\paragraph{At ``quarter-power growth'': the premises.}
A nitride film of thickness $x$ lies on silicon, and the depth $z$ is measured from the plasma side. Mobile N atoms of concentration $C(z)$ diffuse with coefficient $D$ and recombine in pairs. The term $kC^2$ counts the atoms lost per unit volume and time, $D$ and $k$ are constant, and the molecules formed take no further part. The profile is taken as steady at each thickness, the plasma holds the surface at a constant concentration $C_0$, and the interface absorbs:
\begin{equation}\label{eq:bvp}
DC''=kC^2,\qquad C(0)=C_0,\qquad C(x)=0 .
\end{equation}
Each atom in the interface flux $J=-DC'(x)$ adds a film volume $w$, so $dx/dt=wJ$, with $x=0$ at $t=0$. Under the further assumption that $M=kC_0x^2/D$ is large, flux and thickness become
\begin{equation}\label{eq:law}
J_\infty=\frac{AD^2}{kx^3},\qquad x_\infty^4=\frac{4AwD^2t}{k},
\end{equation}
where $A=\frac32I^3$ = 33.1 and $I=\int_0^\infty(1+u^3)^{-1/2}\,du$ = 2.804. The following comments drop the assumption on $M$ and keep the other premises.

\paragraph{At ``$M$ is large'': where it enters.}
Multiply Eq.~\eqref{eq:bvp} by $C'$ and integrate from the interface:
\begin{equation}
C'^2=\frac{J^2}{D^2}+\frac{2k}{3D}C^3 .
\end{equation}
Define a length $L$ by $J=3D^2/(2kL^3)$ and put $u=2kL^2C/(3D)$. Since $C$ falls with depth, $Lu'=-\sqrt{1+u^3}$. Integration across the film gives
\begin{equation}\label{eq:x}
x=LF(U),\qquad F(U)=\int_0^U\frac{du}{\sqrt{1+u^3}},
\end{equation}
where the surface value of $u$ is
\begin{equation}
U=\frac{4L^2}{\lambda^2},\qquad \lambda=\sqrt{\frac{6D}{kC_0}} .
\end{equation}
Now $M=6x^2/\lambda^2=\frac32UF^2$ rises with $U$, so large $M$ means large $U$. The assumption enters as the replacement of $F(U)$ by $I$. Then $L=x/I$ gives $J_\infty$, and integrating $dx/dt=wJ_\infty$ gives $x_\infty$. At finite $M$ and the same thickness, $J/J_\infty=(F/I)^3<1$.

\paragraph{At ``the integral to infinity'': the first correction.}
The replacement adds the tail $u>U$, whose integrand obeys
\begin{equation}
u^{-3/2}-\tfrac12u^{-9/2}<(1+u^3)^{-1/2}<u^{-3/2}.
\end{equation}
Integrate from $U$ to infinity, multiply by $L$ and use $2LU^{-1/2}=\lambda$:
\begin{equation}\label{eq:shift}
IL=x+\lambda-\delta,\qquad 0<\delta<\frac{\lambda^7}{896L^6}.
\end{equation}
The flux is therefore
\begin{equation}\label{eq:flux}
J=\frac{AD^2}{k(x+\lambda-\delta)^3}
=J_\infty\left[1-3\sqrt{\frac6M}+O(M^{-1})\right].
\end{equation}
The first correction replaces $x$ by $x+\lambda$, and the remainder $\delta/x$ is of seventh order in $\lambda/x$. The profile $6D/[k(z+\lambda)^2]$ gives $\lambda$ its meaning: it solves $DC''=kC^2$ in an infinitely thick film, equals $C_0$ at the surface, and diverges when continued to $z=-\lambda$. A finite surface concentration thus acts as an infinite one placed a distance $\lambda$ outside the film. The relative correction decays as $M^{-1/2}$; with $\delta$ dropped, $J$ reaches nine tenths of $J_\infty$ at $M$ = 4700.

\paragraph{At the step from flux to thickness.}
Growth starts at $M=0$, so the time integral passes through thicknesses at which the expansion fails. Take $U$ as the parameter instead. With $L=\lambda\sqrt U/2$ and Eq.~\eqref{eq:x},
\begin{equation}
dt=\frac{2kL^3}{3wD^2}\,dx
=\frac{k\lambda^4}{24wD^2}\left(\frac{UF}{2}+\frac{U^2}{\sqrt{1+U^3}}\right)dU .
\end{equation}
Integrating the first term by parts gives
\begin{equation}\label{eq:t}
t=\frac{k\lambda^4}{96wD^2}\,G(U),\qquad
G=U^2F+2\left(\sqrt{1+U^3}-1\right).
\end{equation}
Equations~\eqref{eq:x} and \eqref{eq:t} give the growth curve for any $M$. At large $U$ the terms in $U^{3/2}$ cancel, leaving $G=IU^2-2+O(U^{-3/2})$. Since $x_\infty^4=I^3\lambda^4G/16$, it follows that $(IL)^4=x_\infty^4+A\lambda^4/12+O(\lambda^7/L^3)$. Take the fourth root and use Eq.~\eqref{eq:shift}:
\begin{equation}\label{eq:thick}
x=x_\infty-\lambda+\frac{A\lambda^4}{48x_\infty^3}+O\!\left(\frac{\lambda^7}{x_\infty^6}\right).
\end{equation}
For $x_\infty\gg\lambda$, the first correction to the thickness is the constant deficit $\lambda$.

\paragraph{At ``the exponent is one quarter''.}
The slope $n=d\ln x/d\ln t=wJt/x$ follows from the same two equations:
\begin{equation}\label{eq:n}
n=\frac14+\frac{\sqrt{1+U^3}-1}{2U^2F}.
\end{equation}
It tends to $1/2$ as $U\to0$ and equals $\frac14(1+\lambda/x)$ to first order in $\lambda/x$. The correction also restores the dependence on $C_0$, which is absent from Eq.~\eqref{eq:law}. At fixed $D$, $k$ and $w$, the ratio $x/\lambda$ is a function of $t/\lambda^4$, and $\lambda\propto C_0^{-1/2}$. Hence $\partial\ln x/\partial\ln C_0=2n-\frac12$ at fixed time.

\paragraph{At ``plasma nitridation'': the size of the correction.}
Model nitridation in a microwave-excited Ar/N$_2$ plasma at 500~$^\circ$C with the assumed values $D$ = 1~nm$^2$/s, $k$ = 5~nm$^3$/s, $C_0$ = 1~nm$^{-3}$ and $w$ = 0.02~nm$^3$. Plasma and temperature enter through these values, and the results are the model's. Then $\lambda$ = 1.10~nm. Solving Eq.~\eqref{eq:t} for $U$ at three times gives:

\begin{center}
\begin{tabular}{ccccccc}
$t$ (s) & $M$ & $x_\infty$ (nm) & $x_\infty-\lambda$ (nm) & $x$ (nm) & $J/J_\infty$ & $n$\\
\hline
60 & 9.04 & 2.37 & 1.28 & 1.34 & 0.168 & 0.409\\
600 & 49.3 & 4.22 & 3.13 & 3.14 & 0.407 & 0.333\\
1800 & 99.7 & 5.56 & 4.46 & 4.47 & 0.518 & 0.310
\end{tabular}
\end{center}

At 600~s the quarter-power law overestimates the thickness by 34\,\%; subtracting $\lambda$ leaves an underestimate of 0.41\,\%. The linear term $3\sqrt{6/M}$ in Eq.~\eqref{eq:flux} is 1.05 and exceeds one, so the flux must be kept in the form $AD^2/[k(x+\lambda)^3]$, which lies 0.013\,\% below the full solution. At this time the thickness grows locally with the power 0.33 of $t$ and the power 0.17 of $C_0$.

The gap between the quarter-power law and the full growth curve does not close as the film grows, but settles at $\lambda$ = 1.10 nm. The plot shows $x$ from Eqs.~\eqref{eq:x} and \eqref{eq:t}, together with $x_\infty$ and $x_\infty-\lambda$, against time for the assumed $D$, $k$, $C_0$ and $w$. The shifted law falls clearly short while the film is thinner than $\lambda$, but lies only 0.07 nm below $x$ at 60 s and merges with it thereafter.

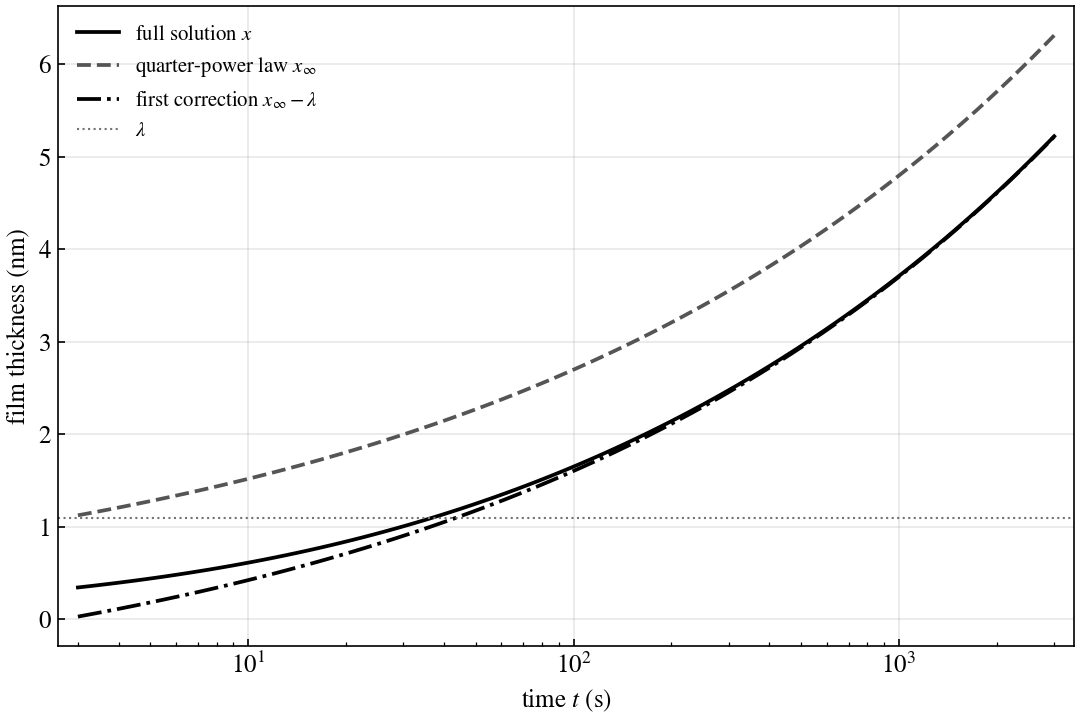

